# Do equal orbits in (a) and (b) mean that both are stable?

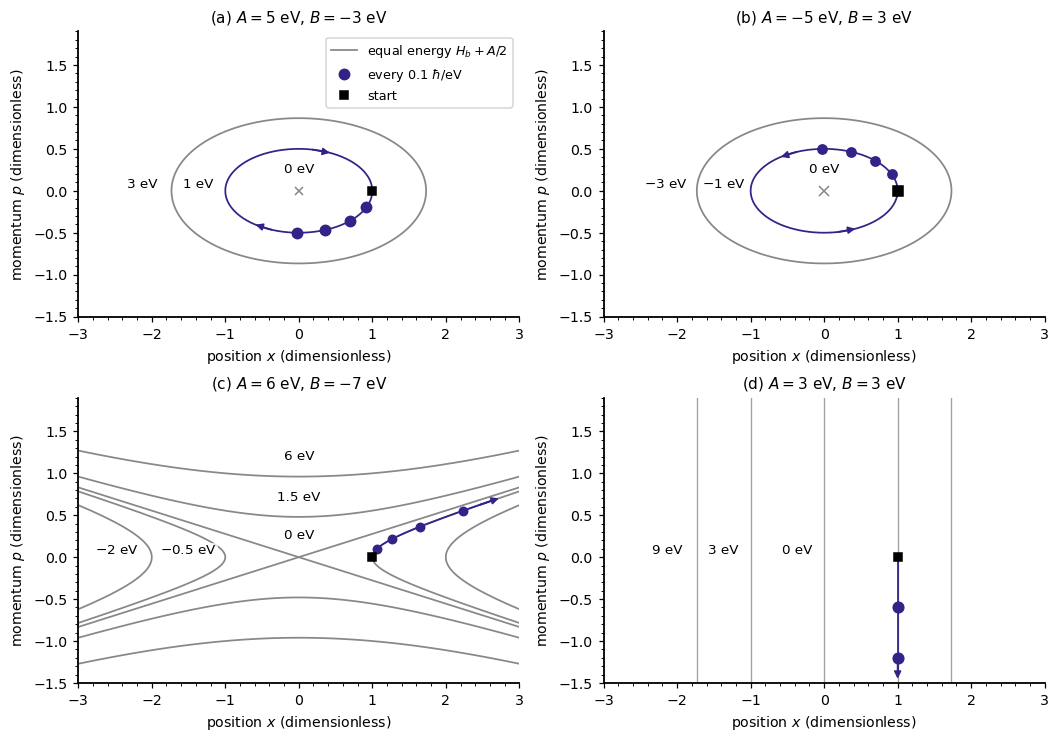

No. You're right that the loops and the dot spacing match, so the two frequencies are equal. But a real frequency doesn't establish stability, and the other marks in these panels show why.

Some background, since you're from outside the field. This is the random-phase approximation for a single electron-hole pair, treated as a boson, with chosen values of $A$ and $B$. $A$ is the pair's excitation energy, and $B$ creates or destroys pairs two at a time. The coordinates $x$ and $p$ describe the pair's amplitude, not an electron's place in space. Up to a constant, the energy is

$$\tfrac12(A-B)\,p^2+\tfrac12(A+B)\,x^2,$$

so $A-B$ acts as an inverse mass and $A+B$ as a spring constant.

**Release the point at the black square in (a).** The spring pulls it back: $p$ turns negative, and the point moves left. Count the blue dots until it is almost directly below the cross. That is a quarter turn, at 0.1 $\hbar$/eV per dot. Four times that is the period $T$, and $2\pi\hbar/T$ comes to about 3.9 eV.

**Now release it in (b).** The first dot lies above the square, so the force points *away* from the centre. Yet the point still heads left, towards the centre, while its momentum is positive. It responds backwards because its mass is negative too. The frequency can't register this, because it contains only the product:

$$(\hbar\omega)^2=(A-B)(A+B)=(-8)(-2)=16\ \text{eV}^2.$$

Panel (a) has $8\times2$, with the same result: $\hbar\omega=4$ eV, in line with the dot count.

**Then let the point lose a little energy to its surroundings.** The figure has no such friction, but the contour labels tell you what it would do. Read them outwards from the cross in each panel. In (a), losing energy takes the point inwards, and it settles at the centre. In (b), the same loss takes it onto ever larger loops. The centre of (b) is the top of an energy hill, and the quantum version of this model has no ground state.

The frequency does give a warning in (c), where only the spring constant is negative. The product is then negative, $\omega$ is imaginary, and the point runs away without any friction.

So in your own calculations, don't stop at "all roots are real". For real orbitals, check that the matrices $A+B$ and $A-B$ each have only positive eigenvalues. Panel (b) fails both tests, and its two failures cancel in $\omega^2$.